# Reading the smoothness of a charge from its Fourier tail

In the projector augmented-wave method, a smooth compensation charge inside each atomic sphere carries the long-range electrostatics. Take a spherical one that holds one electron, with density proportional to $(1-r^2/R^2)^p$ inside radius $R$ and zero outside. The whole number $p$ sets how gently the density meets the surface. It is not written on the figure, but the curves contain it.

Near the surface the density vanishes as $(R-r)^p$, so its $p$-th derivative jumps there. At large wave number $k$, this jump makes the Fourier amplitude fall as $k^{-(p+2)}$, apart from oscillations. The electrostatic self-energy carried by wave numbers above a cutoff $K$ is an integral of the squared amplitude over $k$, and so it falls as $K^{-(2p+3)}$.

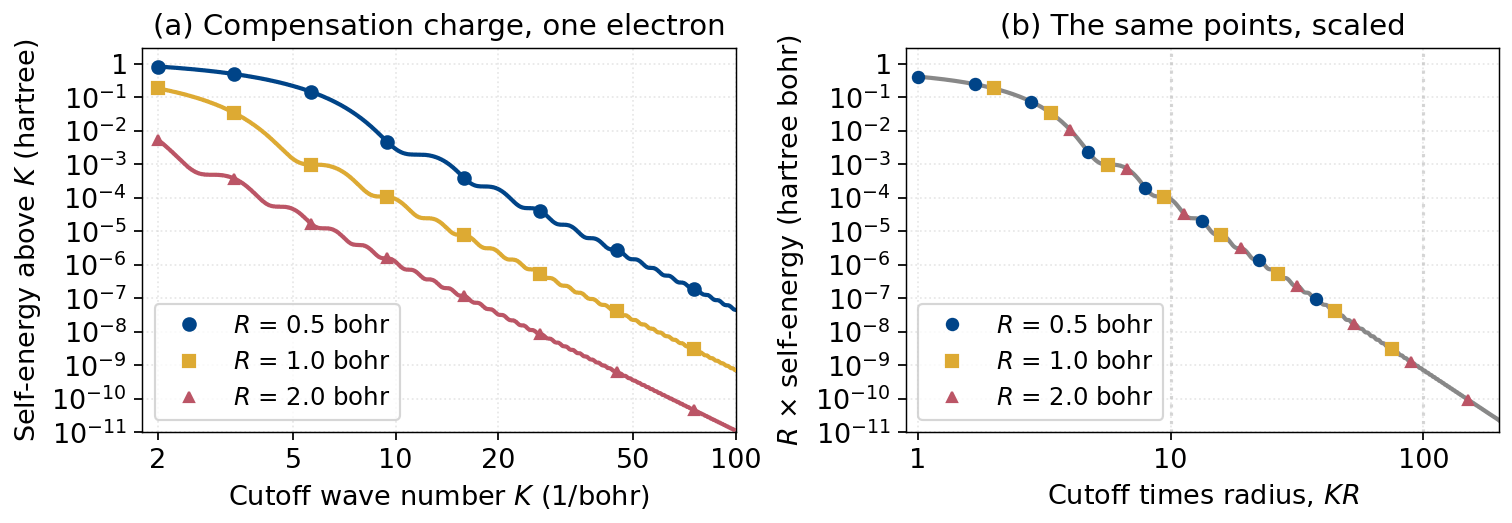

Panel (b) puts the numerically integrated energies for three radii on one curve. Count the decades that this curve drops between the two dotted vertical lines, which stand one decade apart in $KR$. Round to a whole number and set it equal to $2p+3$.

The result is $p=1$: the density reaches zero continuously, but its slope jumps at the surface. The reading has to come from the far tail. Between $KR\approx3$ and $5$ the curve is steeper, because the amplitude is heading for its first zero, and the power law has not yet set in.

Panel (a) offers a check. The scaling in (b) means that, at fixed large $K$, the energy varies as $R^{-(2p+4)}$. For $p=1$, doubling the radius should divide it by $2^6=64$, or 1.8 decades; for $p=2$ the factor would be $2^8=256$, or 2.4 decades. The vertical gap between neighbouring curves at the right edge decides between them.

A plane-wave calculation thus feels the edge of a charge as well as its size: once $KR$ is large, the edge determines how fast a higher cutoff pays off.